# Pauling's island rule for overlaps of Rumer structures

## 1. Premises and conventions

Set $\hbar=1$. The spin label is $\sigma=+1$ for $\alpha$ and $\sigma=-1$ for $\beta$.

**P1 (spin space).** There are $N$ centres with one orbital each. The orbitals are orthonormal and each holds one electron. The basis states are

$$|\boldsymbol\sigma\rangle=c^\dagger_{1\sigma_1}c^\dagger_{2\sigma_2}\cdots c^\dagger_{N\sigma_N}|0\rangle ,$$

with the creation operators in ascending order of centre. By the anticommutation relations these $2^N$ states are orthonormal. The spin operator of centre $j$ is bilinear in the fermion operators of that centre, so it commutes with those of other centres and acts on the label $\sigma_j$ without further sign. The space is therefore that of $N$ spins $\tfrac12$.

**P2 (structures).** A structure $A$ consists of $n$ disjoint ordered pairs of centres, the bonds, and the set $U_A$ of the remaining $N-2n$ unpaired centres. A bond is an arrow $j\to k$ with tail $j$ and head $k$, and stands for the singlet

$$[j,k]=\frac{\alpha_j\beta_k-\beta_j\alpha_k}{\sqrt2}.$$

Each unpaired centre has spin $\alpha$. The state $|A\rangle$ is the product of these factors. Define

$$\epsilon(\sigma,\sigma')=\frac{\sigma-\sigma'}{2}=\sigma\,\delta_{\sigma',-\sigma},\qquad \epsilon(\sigma',\sigma)=-\epsilon(\sigma,\sigma'). \tag{1}$$

The amplitudes of $|A\rangle$ are then real:

$$\langle\boldsymbol\sigma|A\rangle=2^{-n/2}\prod_{(j\to k)\in A}\epsilon(\sigma_j,\sigma_k)\prod_{u\in U_A}\delta_{\sigma_u,+1}. \tag{2}$$

By (1), reversing one arrow changes the sign of $|A\rangle$.

**P3 (pair of structures).** The two structures $A$ and $B$ are built on the same $N$ centres and have the same number $n$ of bonds.

Place the centres in order on a line and join bonded centres by arcs above it. A *Rumer structure* is one in which no two arcs cross and no unpaired centre lies under an arc. No step below uses this restriction, so the result holds for Rumer structures and for all other pairings that satisfy P1–P3.

## 2. Structures are normalised spin eigenfunctions

Each bond admits two spin assignments and each unpaired centre one. Hence (2) has $2^n$ nonzero amplitudes, each of square $2^{-n}$, and $\langle A|A\rangle=1$.

A bond has zero spin projection and an unpaired centre has projection $\tfrac12$. Thus

$$\hat S_z|A\rangle=S|A\rangle,\qquad S=\tfrac12N-n .$$

The raising operator annihilates each bond:

$$(\hat s_j^++\hat s_k^+)(\alpha_j\beta_k-\beta_j\alpha_k)=\alpha_j\alpha_k-\alpha_j\alpha_k=0 .$$

It also annihilates each unpaired $\alpha$, so $\hat S^+|A\rangle=0$. With $\hat S^2=\hat S^-\hat S^++\hat S_z(\hat S_z+1)$,

$$\hat S^2|A\rangle=S(S+1)|A\rangle. \tag{3}$$

A structure therefore has total spin $S$, projection $M=S$ and $2S$ unpaired centres. Structures with different $n$ belong to different eigenvalues of the Hermitian operator $\hat S^2$ and are orthogonal. This leaves the case P3.

## 3. The superposition pattern

The superposition pattern of $A$ and $B$ is the graph on the $N$ centres that contains the arrows of both. A bond common to both structures appears twice.

Each centre carries at most one $A$ bond and at most one $B$ bond. It therefore meets at most two bonds, and each connected component is a closed loop or an open path along which $A$ and $B$ bonds alternate. There are three kinds.

1. **Island.** This is a closed loop. Alternation requires equal numbers $m\ge1$ of $A$ and $B$ bonds, so the island has $2m$ centres. A common bond is an island with $m=1$.
2. **Odd chain.** This is an open path through $2m+1$ centres, with $m$ bonds from each structure. For $m\ge1$ its first and last bonds belong to different structures, so one end lies in $U_A$ and the other in $U_B$. For $m=0$ it is a single centre, unpaired in both.
3. **Even chain.** This is an open path through $2m$ centres, $m\ge1$, with $2m-1$ bonds. Its first and last bonds belong to the same structure, so both ends are unpaired in the other structure.

A centre that is unpaired in either structure meets at most one bond and is therefore the end of a chain. For $S=0$ there are no such centres, and the pattern consists of islands.

Let $p$ be the number of odd chains. Let $q_A$ and $q_B$ be the numbers of even chains with both ends in $U_A$ and in $U_B$, respectively. Counting the unpaired centres of each structure gives

$$2S=p+2q_A=p+2q_B. \tag{4}$$

Hence $q_A=q_B$: even chains occur in pairs, and they require $S\ge1$.

## 4. Factorisation of the overlap

Insert the complete basis of P1 and use (2) for both structures:

$$\langle A|B\rangle=2^{-n}\sum_{\boldsymbol\sigma}\ \prod_{(j\to k)\in A}\epsilon(\sigma_j,\sigma_k)\prod_{(j\to k)\in B}\epsilon(\sigma_j,\sigma_k)\prod_{u\in U_A}\delta_{\sigma_u,+1}\prod_{u\in U_B}\delta_{\sigma_u,+1}. \tag{5}$$

Each factor involves spins of a single component, and different components share no centre. The sum therefore splits into a product:

$$\langle A|B\rangle=2^{-n}\prod_K w_K. \tag{6}$$

The weight $w_K$ is the sum, over the spins of component $K$, of the product of its $\epsilon$ and $\delta$ factors.

## 5. Matching the arrows

Colour the centres of $K$ black and white so that every bond joins unlike colours. On a chain, alternate the colours from one end. On an island the alternation closes because the number of centres is even. The colour of one centre fixes all the others, so there are two colourings, related by exchange of black and white.

Call $K$ *matched* when every arrow runs from black to white. Equivalently, wherever two arrows meet they do so head to head or tail to tail.

Let $v_K$ be the number of arrows, from $A$ and $B$ together, that must be reversed to match $K$. Each reversal contributes $-1$ by (1), so

$$w_K=(-1)^{v_K}\,\bar w_K, \tag{7}$$

where $\bar w_K$ is the weight of the matched component.

Let $K$ have $b_K$ bonds. For the other colouring the complementary set of arrows must be reversed, and $v_K$ becomes $b_K-v_K$. Islands and odd chains have even $b_K$, so for them $(-1)^{v_K}$ is independent of the colouring.

## 6. Weights of the matched components

By (1), a term vanishes unless the two spins of every bond are opposite. In a connected component this leaves two candidate configurations: spin $s$ on all black centres and $-s$ on all white centres, with $s=\pm1$. Every matched arrow then contributes $\epsilon(s,-s)=s$, and the bonds together contribute $s^{b_K}$. The $\delta$ factors at the chain ends remain to be imposed.

**Island.** There is no $\delta$ factor, and $b_K=2m$. Both configurations contribute with the same sign:

$$\bar w_K=\sum_{s=\pm1}s^{2m}=2. \tag{8}$$

**Odd chain.** The ends are an even number of bonds apart and have the same colour. By section 5 we may take it to be black. Both end conditions then select $s=+1$:

$$\bar w_K=\sum_{s=\pm1}s^{2m}\,\delta_{s,+1}\,\delta_{s,+1}=1. \tag{9}$$

This includes $m=0$, where both $\delta$ factors sit on the same centre.

**Even chain.** The ends are an odd number of bonds apart and have opposite colours. Alternation gives them opposite spins, whereas P2 requires $\alpha$ at both:

$$\bar w_K=\sum_{s=\pm1}s^{2m-1}\,\delta_{s,+1}\,\delta_{-s,+1}=0. \tag{10}$$

## 7. The island rule

Let $i$ be the number of islands, common bonds included, and let $v=\sum_Kv_K$ be the total number of reversals. Substituting (7)–(10) into (6) gives, under P1–P3,

$$\boxed{\ \langle A|B\rangle=\begin{cases}(-1)^v\,2^{\,i-n}, & \text{no even chain},\\[2pt] 0, & \text{at least one even chain}.\end{cases}\ } \tag{11}$$

By (4), the first line applies to every pair of structures with $S=0$ or $S=\tfrac12$. No two such structures of equal spin are orthogonal.

The unit factor of an odd chain is its weight after $2^{-n}$ has been taken out, where $n$ counts all bonds of one structure, including those in chains. Without even chains, each component holds $m_K$ bonds of each structure and $\sum_Km_K=n$. Distributing the prefactor over the components gives

$$|\langle A|B\rangle|=\prod_{\text{islands}}2^{\,1-m_K}\prod_{\text{odd chains}}2^{-m_K}. \tag{12}$$

Common bonds and common unpaired centres contribute 1 to (12). Every other component contributes at most $\tfrac12$. For singlets there is also at least one island, so two singlet structures with different pairings obey

$$2^{\,1-n}\le|\langle A|B\rangle|\le\tfrac12. \tag{13}$$

### Small cases

Take $A=[1,2][3,4]$ and $B=[1,4][2,3]$. The pattern is one island through the centres 1, 2, 3, 4. With 1 and 3 black, the arrow $2\to3$ must be reversed. Thus $n=2$, $i=1$, $v=1$, and (11) gives $-\tfrac12$. Direct expansion, with the spins in the order of the centres, gives

$$|A\rangle=\tfrac12(\alpha\beta\alpha\beta-\alpha\beta\beta\alpha-\beta\alpha\alpha\beta+\beta\alpha\beta\alpha),$$

$$|B\rangle=\tfrac12(\alpha\alpha\beta\beta-\alpha\beta\alpha\beta-\beta\alpha\beta\alpha+\beta\beta\alpha\alpha).$$

The two shared configurations are the two alternating ones of (8), and each contributes $-\tfrac14$.

Further cases follow, with centre 1 taken black.

| $A$ | $B$ | Pattern | $n$ | $i$ | $v$ | Overlap |
|---|---|---|---|---|---|---|
| $[1,2][3,4]$ | $[1,3][2,4]$ | one island | 2 | 1 | 2 | $\tfrac12$ |
| $[1,2][3,4][5,6]$ | $[2,3][4,5][6,1]$ | one island | 3 | 1 | 3 | $-\tfrac14$ |
| $[1,2]\alpha_3$ | $\alpha_1[2,3]$ | one odd chain | 1 | 0 | 1 | $-\tfrac12$ |
| $[1,2][3,4]\alpha_5$ | $\alpha_1[2,3][4,5]$ | one odd chain | 2 | 0 | 2 | $\tfrac14$ |
| $[1,2][3,4]\alpha_5$ | $[1,2]\alpha_3[4,5]$ | island and odd chain | 2 | 1 | 1 | $-\tfrac12$ |
| $[1,2]\alpha_3\alpha_4$ | $\alpha_1\alpha_2[3,4]$ | two even chains | 1 | 0 | – | $0$ |

## 8. Consequences

**Other projections.** Starting from $|A;S\rangle=|A\rangle$, define for $M>-S$

$$|A;M-1\rangle=\frac{\hat S^-|A;M\rangle}{\sqrt{S(S+1)-M(M-1)}} .$$

Since $\hat S^+\hat S^-=\hat S^2-\hat S_z(\hat S_z-1)$, equation (3) and $[\hat S^2,\hat S^-]=0$ give

$$\langle A;M-1|B;M-1\rangle=\frac{\langle A;M|\hat S^+\hat S^-|B;M\rangle}{S(S+1)-M(M-1)}=\langle A;M|B;M\rangle .$$

By induction, (11) holds for every common value of $M$.

**Pair operators.** A structure can also be created by the operators

$$b^\dagger_{jk}=\frac{c^\dagger_{j\alpha}c^\dagger_{k\beta}-c^\dagger_{j\beta}c^\dagger_{k\alpha}}{\sqrt2},\qquad |\tilde A\rangle=b^\dagger_{j_1k_1}\cdots b^\dagger_{j_nk_n}\,c^\dagger_{u_1\alpha}\cdots c^\dagger_{u_{2S}\alpha}|0\rangle .$$

Sorting the creation operators into the order of P1 produces the sign $\eta_A$ of the permutation $(j_1,k_1,\dots,j_n,k_n,u_1,\dots,u_{2S})$. This sign is the same for every spin configuration, so

$$|\tilde A\rangle=\eta_A|A\rangle,\qquad \langle\tilde A|\tilde B\rangle=\eta_A\eta_B\langle A|B\rangle .$$

Reversing an arrow changes the signs of both $\eta_A$ and $|A\rangle$, in agreement with $b^\dagger_{jk}=b^\dagger_{kj}$. The sign in (11) refers to the convention of P1 and P2.

**Two sublattices.** Let $S=0$, and let the centres divide into two sets $L_+$ and $L_-$ such that every arrow of both structures runs from $L_+$ to $L_-$. Colouring $L_+$ black shows that the pattern is already matched, so $v=0$.

Each structure is now a one-to-one map $\pi$ from $L_+$ onto $L_-$. Following an $A$ bond and then a $B$ bond takes $j\in L_+$ to $\pi_B^{-1}\pi_A(j)$, the next black centre of the same island. Islands thus correspond one to one to the cycles of this permutation, fixed points included:

$$\langle A|B\rangle=2^{\,i-n}>0,\qquad i=\text{number of cycles of }\pi_B^{-1}\pi_A. \tag{14}$$

## 9. Illustration: dimer coverings of a 4×4 CuO₂ plaquette

The plaquette is modelled as a 4×4 square array of Cu centres with open edges. Each Cu centre is assumed to carry one spin $\tfrac12$ as in P1. The O atoms are assumed to carry no spin and to mark the nearest-neighbour links. The numbers below belong to this model.

A dimer covering is a singlet structure whose bonds all join nearest neighbours, so $N=16$ and $n=8$. Number the centres row by row: 1–4, 5–8, 9–12, 13–16. The checkerboard sublattice containing centre 1 is

$$L_+=\{1,3,6,8,9,11,14,16\}.$$

Every nearest-neighbour link joins $L_+$ to its complement $L_-$. Direct all arrows from $L_+$ to $L_-$, so that (14) applies.

Take four coverings, specified by the head of the arrow that starts at each centre of $L_+$:

| Tail | 1 | 3 | 6 | 8 | 9 | 11 | 14 | 16 |
|---|---|---|---|---|---|---|---|---|
| $D_1$ | 2 | 4 | 5 | 7 | 10 | 12 | 13 | 15 |
| $D_2$ | 5 | 7 | 2 | 4 | 13 | 15 | 10 | 12 |
| $D_3$ | 5 | 4 | 2 | 7 | 10 | 12 | 13 | 15 |
| $D_4$ | 2 | 4 | 7 | 12 | 5 | 10 | 13 | 15 |

All bonds of $D_1$ are horizontal and all bonds of $D_2$ are vertical. $D_3$ is $D_1$ with the two bonds of the corner square 1, 2, 6, 5 turned. $D_4$ has six bonds around the edge and two horizontal bonds in the middle.

To find an island, follow bonds of the two coverings alternately until the path closes. For $D_2$ and $D_4$ the path is

$$1,\,5,\,9,\,13,\,14,\,10,\,11,\,15,\,16,\,12,\,8,\,4,\,3,\,7,\,6,\,2,\,1 ,$$

a single island through all centres. The same procedure gives all six overlaps $G_{ab}=\langle D_a|D_b\rangle$:

| Pair | Centres in each island | $i$ | $G_{ab}=2^{\,i-8}$ |
|---|---|---|---|
| $D_1,D_2$ | 4, 4, 4, 4 | 4 | 0.0625 |
| $D_1,D_3$ | 4, 2, 2, 2, 2, 2, 2 | 7 | 0.500 |
| $D_1,D_4$ | 8, 2, 2, 2, 2 | 5 | 0.125 |
| $D_2,D_3$ | 4, 4, 4, 2, 2 | 5 | 0.125 |
| $D_2,D_4$ | 16 | 1 | 0.00781 |
| $D_3,D_4$ | 10, 2, 2, 2 | 4 | 0.0625 |

Direct summation of (5) over the $2^8$ spin configurations present in one covering of each pair gives the same six values. The pair $D_1,D_3$ attains the upper bound in (13), and the pair $D_2,D_4$ attains the lower bound.

Where do the six overlaps lie between the bounds of (13)? The plot shows them on a logarithmic scale against the number of islands $i$, together with the line $2^{\,i-n}$ for $n$ = 8, on which only integer $i$ occur; two pairs coincide at $i=4$ and two at $i=5$. Each additional island doubles the overlap, from 0.00781 for a single island to $\tfrac12$ at $i=n-1$, and the value 1 at $i=n$ belongs to identical coverings.

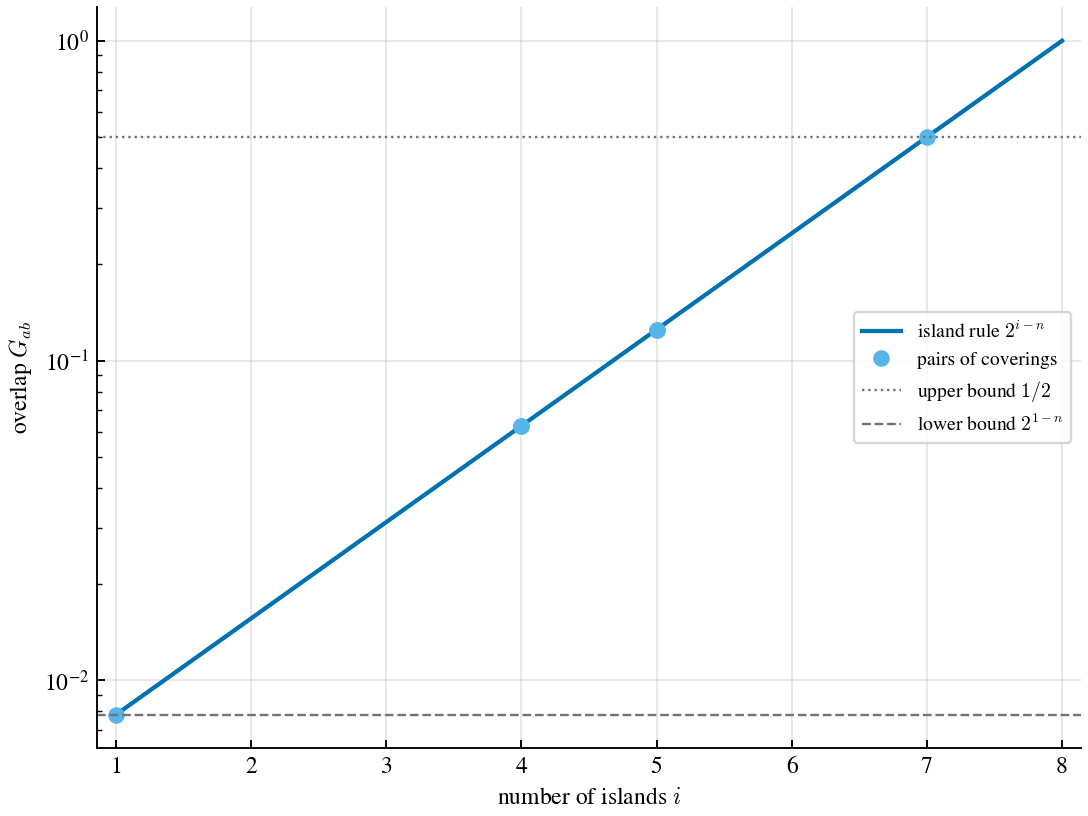

With $G_{aa}=1$, the eigenvalues of the overlap matrix range from 0.492 to 1.56. All are positive, so the four coverings are linearly independent. Their equal-amplitude sum $|\Psi\rangle=\sum_{a=1}^4|D_a\rangle$ has the squared norm

$$\langle\Psi|\Psi\rangle=4+2\sum_{a<b}G_{ab},$$

which equals 5.766. The factor that normalises $|\Psi\rangle$ is therefore 0.416, smaller than the value $\tfrac12$ for four orthonormal states.